Two die sizes, one grinding process: how mean strength depends on area

Lecturer: Here is the problem. Square silicon dies are cut with sides of 5 mm and 15 mm. One face of each die is ground, by the same process for both sizes. A test puts the whole ground face under the same tensile stress σ in every in-plane direction and raises σ until the die breaks. Take these premises:

1. Every break starts at a flaw in the ground face. Each flaw has a critical stress, and the die breaks when σ reaches the lowest critical stress on its face.
2. Flaws in separate parts of the face are independent, and their statistics are the same everywhere and on both sizes.
3. The expected number of flaws per unit area with critical stress up to σ is n(σ) = (1/A₀)(σ/σ₀)^m.

The parameters are assumed, so the results belong to this model of a ground die: m = 6, σ₀ = 300 MPa and A₀ = 100 mm².

Find (a) the mean strength of each size and their ratio, (b) the fraction of each size that breaks at or below 150 MPa, and (c) the probability that a randomly drawn large die is stronger than a randomly drawn small one.

Student: I object before we start. Same silicon, same grinding, same stress. How can the mean strength depend on the size of the die?

Lecturer: Cut the large face, in thought, into squares of the small size. The side is three times as long, so there are nine. Each square has the strength distribution of a small die. What is the strength of the large die?

Student: The average of the nine?

Lecturer: Premise 1 says otherwise. The die breaks when its weakest square does, so its strength is the minimum of nine. A minimum cannot exceed the average, and it lies below the average whenever the nine values differ.

Student: Fine, but that gives a direction. I want a formula.

Lecturer: Divide a face of area A into N equal cells. For a small cell, the probability of holding a flaw with critical stress up to σ is n(σ)A/N, apart from terms that vanish faster than 1/N. The die survives σ if every cell does. Independence lets us multiply:

P(survive σ) = lim (N→∞) [1 − n(σ)A/N]^N = exp[−A n(σ)].

With premise 3 this becomes

P(survive σ) = exp[−(A/A₀)(σ/σ₀)^m].

Student: So premises 1 and 2 gave you the exponential in A, but the power of σ was put in by hand?

Lecturer: Yes. Premise 3 supplies the Weibull form, and the exponent 1/m in the result will come from it. To shorten the notation, define

σ_A = σ₀ (A₀/A)^(1/m), so that P(survive σ) = exp[−(σ/σ_A)^m].

The ratio A₀/A has no unit, so σ_A is a stress.

Student: And the mean? I would need the probability density first.

Lecturer: You can skip it. The mean of a non-negative quantity is the integral of the probability that it exceeds σ, taken over σ from 0 to ∞. Substitute t = (σ/σ_A)^m, so dσ = (σ_A/m) t^(1/m − 1) dt:

mean strength = ∫₀^∞ exp[−(σ/σ_A)^m] dσ
= (σ_A/m) ∫₀^∞ t^(1/m − 1) e^(−t) dt
= (σ_A/m) Γ(1/m)
= σ₀ (A₀/A)^(1/m) Γ(1 + 1/m).

The last step uses xΓ(x) = Γ(1 + x) with x = 1/m. For two sizes with the same m, σ₀ and A₀, the gamma function cancels:

mean₁/mean₂ = (A₂/A₁)^(1/m).

Student: Let me put in the numbers for part (a). The areas are

A₁ = (5 mm)² = 25 mm²,
A₂ = (15 mm)² = 225 mm².

The gamma factor is Γ(1 + 1/6) = 0.9277. Then

mean₁ = 300 MPa × (100 mm² / 25 mm²)^(1/6) × 0.9277 = 351 MPa,
mean₂ = 300 MPa × (100 mm² / 225 mm²)^(1/6) × 0.9277 = 243 MPa.

The ratio is 9^(1/6) = 1.44. But the side grew by a factor of three. Why not 3^(1/m)?

Lecturer: Because premise 1 puts the flaws in the face, and the face grew by a factor of nine. Suppose instead that every break started at the rim, with independent flaws counted per unit length and the same m. The derivation would run unchanged with perimeter in place of area, and the ratio would be 3^(1/6) = 1.20. The exponent belongs to m; the base belongs to the place where the flaws sit.

Student: Next objection. A mean can be pulled up by a few very strong dies. Maybe the typical die doesn't follow your ratio.

Lecturer: Look at the survival probability. It depends on σ and A through σ/σ_A alone, so changing the area stretches the whole distribution by one factor. Every quantile therefore has the same ratio as the mean. For the median, set the survival probability to 1/2:

median = σ_A (ln 2)^(1/m).

That gives 356 MPa for the small dies and 247 MPa for the large ones, again with the ratio 1.44.

Student: Then part (b). The fraction broken at or below σ is one minus the survival probability:

F₁ = 1 − exp[−(25 mm² / 100 mm²)(150 MPa / 300 MPa)^6] = 0.390 %,
F₂ = 1 − exp[−(225 mm² / 100 mm²)(150 MPa / 300 MPa)^6] = 3.45 %.

The quotient F₂/F₁ is 8.86. With nine squares I expected nine.

Lecturer: Nine F₁ would count a die twice if two of its squares were too weak, yet it breaks once. The survival probabilities are what multiply:

F₂ = 1 − (1 − F₁)^9,

and this is less than 9F₁. Notice also that the mean strengths differ by the factor 1.44, while the fractions broken at this stress differ by the factor 8.86.

The curve for the large dies reaches any given broken fraction at a lower stress than the curve for the small ones. Plotted is the fraction broken at or below σ for sides of 5 mm and 15 mm, with m = 6, σ₀ = 300 MPa and A₀ = 100 mm² held fixed. The vertical lines mark the two mean strengths.

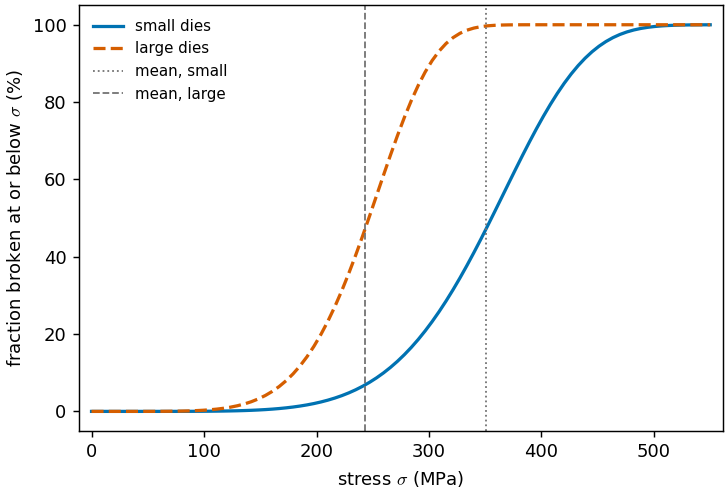

Student: So for part (c), a large die is weaker than a small one. The probability is zero.

Lecturer: The means are ordered; individual dies need not be. Draw one die of each size independently. The small die has strength between σ and σ + dσ with probability A₁ n′(σ) exp[−A₁ n(σ)] dσ, where n′ = dn/dσ. Multiply by the probability that the large die survives σ, and integrate:

P(large stronger) = ∫₀^∞ A₁ n′(σ) exp[−(A₁ + A₂) n(σ)] dσ = A₁/(A₁ + A₂).

With n′(σ) dσ = dn the integrand is a plain exponential in n, and n runs from 0 to ∞ as σ does.

Student: With our areas that is 25 mm² / (25 mm² + 225 mm²) = 10 %. And m has dropped out?

Lecturer: It has. Think of the two faces as one combined area of ten small squares. The weakest of the ten is equally likely to be any of them. The large die wins when the weakest square is the small die itself, which is one case in ten.

Student: Then my summary is this. The mean strengths are 351 MPa and 243 MPa, with ratio 1.44. At or below 150 MPa, 0.390 % of the small dies and 3.45 % of the large ones break. A large die beats a small one in 10 % of random pairs.